Dear colleague,

From your resistances I infer how much copper lines vary between wafers and within a wafer. The readings, in ohms, are made for this exercise and rounded to within $h=$ 0.05 Ω.

| Width | Wafer 1 | Wafer 2 | Wafer 3 | Wafer 4 | Wafer 5 |
|---|---|---|---|---|---|
| 40 nm | 311.9 | 290.6 | 302.7 | 291.4 | 303.4 |
| 60 nm | 184.0 | 177.1 | 178.6 | 172.6 | 185.5 |
| 100 nm | 103.5 | 98.5 | 101.2 | 95.3 | 101.8 |

For $a=5$ wafers $i$ and $b=3$ widths $j$, I assume
$$y_{ij}=\ln(R_{ij}/\Omega)=\beta_j+u_i+e_{ij},$$
with fixed $\beta_j$ and independent, zero-mean normal $u_i$ and $e_{ij}$ of unknown variances $w$ and $s>0$. Stacked wafer by wafer, $y$ is normal with mean $X\beta$ and covariance $V$.

**Contrasts.** Take any positive definite $V$ and any $n\times p$ matrix $X$ of rank $p<n$; primes denote transposes. Choose a fixed, full-rank $n\times(n-p)$ matrix $K$ with $K'X=0$. The contrasts $z=K'y$ have mean zero, so their likelihood is free of $\beta$:
$$\ln L_R=-\tfrac12\left[\ln\det(K'VK)+z'(K'VK)^{-1}z\right]+\text{const}.$$

Put $A=X'V^{-1}X$ and $G=V^{-1}XA^{-1}$. The generalized least-squares estimate $\hat\beta=G'y$ has covariance $A^{-1}$ and residual $r=y-X\hat\beta$. Since $X'G=I$, $G$ differs from $X(X'X)^{-1}$ by combinations of columns of $K$. The square matrix $T=[K\;\,G]$ therefore has $(\det T)^2=\det(K'K)/\det(X'X)$. Taking the determinant and inverse of $T'VT=\operatorname{diag}(K'VK,A^{-1})$ gives
$$\det(K'VK)=\det V\,\det A\,\frac{\det(K'K)}{\det(X'X)},$$
$$V^{-1}=K(K'VK)^{-1}K'+GAG'.$$
Because $K'r=z$ and $G'r=0$,
$$\boxed{\ln L_R=-\tfrac12\left[\ln\det V+\ln\det(X'V^{-1}X)+r'V^{-1}r\right]+\text{const}.}$$
$K$ enters through the constant alone, so the estimates do not depend on the contrasts chosen.

**Your wafers.** Here $X$ stacks $a$ identity matrices, and $V$ has $a$ diagonal blocks $B=sI+wJ$, where $J$ is the $b\times b$ matrix of ones. The eigenvalues of $B$ are $\lambda=s+bw$ (once) and $s$ ($b-1$ times). Thus $A=aB^{-1}$, and $\hat\beta_j$ is the mean over wafers.

Split $r_{ij}=d_i+f_{ij}$, with $d_i$ the mean residual of wafer $i$. Define $S_w=b\sum_i d_i^2$, $S_e=\sum_{ij}f_{ij}^2$, $\nu_w=a-1$ and $\nu_e=(a-1)(b-1)$. Then
$$-2\ln L_R=\nu_w\ln\lambda+\frac{S_w}{\lambda}+\nu_e\ln s+\frac{S_e}{s}+\text{const},$$
which is least at
$$\hat s=\frac{S_e}{\nu_e},\qquad \hat w=\frac1b\left(\frac{S_w}{\nu_w}-\frac{S_e}{\nu_e}\right),$$
provided $\hat w\ge0$. Your data give $S_w=$ 0.0103 and $S_e=$ 9.01 × 10⁻⁴, hence $\hat w=$ 8.2 × 10⁻⁴ and $\hat s=$ 1.1 × 10⁻⁴. The fitted resistances $e^{\hat\beta_j}\,\Omega$ are 300, 179 and 100 Ω.

**Sampling errors.** $S_w/\lambda$ and $S_e/s$ are squared lengths of orthogonal, standardized normal components, hence independent $\chi^2$ variables with $\nu_w$ and $\nu_e$ degrees of freedom. Since $\operatorname{Var}\chi^2_\nu=2\nu$, the estimators, with $\hat w$ allowed either sign, have
$$\operatorname{Var}\hat s=\frac{2s^2}{\nu_e},\qquad \operatorname{Var}\hat w=\frac{2}{b^2}\left(\frac{\lambda^2}{\nu_w}+\frac{s^2}{\nu_e}\right).$$
Inserting the estimates gives standard errors of 6.1 × 10⁻⁴ for $\hat w$ and 5.6 × 10⁻⁵ for $\hat s$. Each $\hat\beta_j$ has standard error $\sqrt{(\hat w+\hat s)/a}=$ 0.014.

**Rounding errors.** To first order, $\delta y_{ij}=\delta R_{ij}/R_{ij}$, so the vector $\delta y$ has length at most $\eta=h(\sum_{ij}R_{ij}^{-2})^{1/2}$. Also $\delta S_w=2\sum_{ij}d_i\,\delta y_{ij}$ and $\delta S_e=2\sum_{ij}f_{ij}\,\delta y_{ij}$. As $d$ and $f$ are orthogonal, the Cauchy–Schwarz inequality gives
$$|\delta\hat w|\le\frac{2\eta}{b}\sqrt{\frac{S_w}{\nu_w^2}+\frac{S_e}{\nu_e^2}},\qquad |\delta\hat s|\le\frac{2\eta\sqrt{S_e}}{\nu_e}.$$
These bounds are 2.3 × 10⁻⁵ and 1.0 × 10⁻⁵, both below the sampling errors.

Finally, $\lambda/b>w$ implies that the standard deviation of $\hat w$ exceeds $w\sqrt{2/(a-1)}$, here 0.71 $w$, however many widths you measure. To go below that, you need more wafers.

The plot below shows the standard deviation of $\hat w$, divided by $w$, against the number of wafers, for your three widths and in the limit of many widths, with $w$ and $s$ held at their estimates. The curves nearly coincide: with your five wafers, more widths could lower the ratio only from 0.74 toward 0.71. Both fall as $1/\sqrt{a-1}$, so halving the ratio takes 17 wafers.

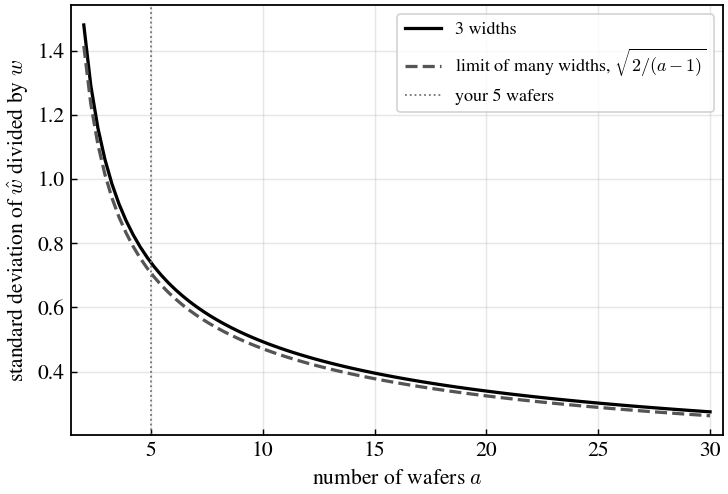

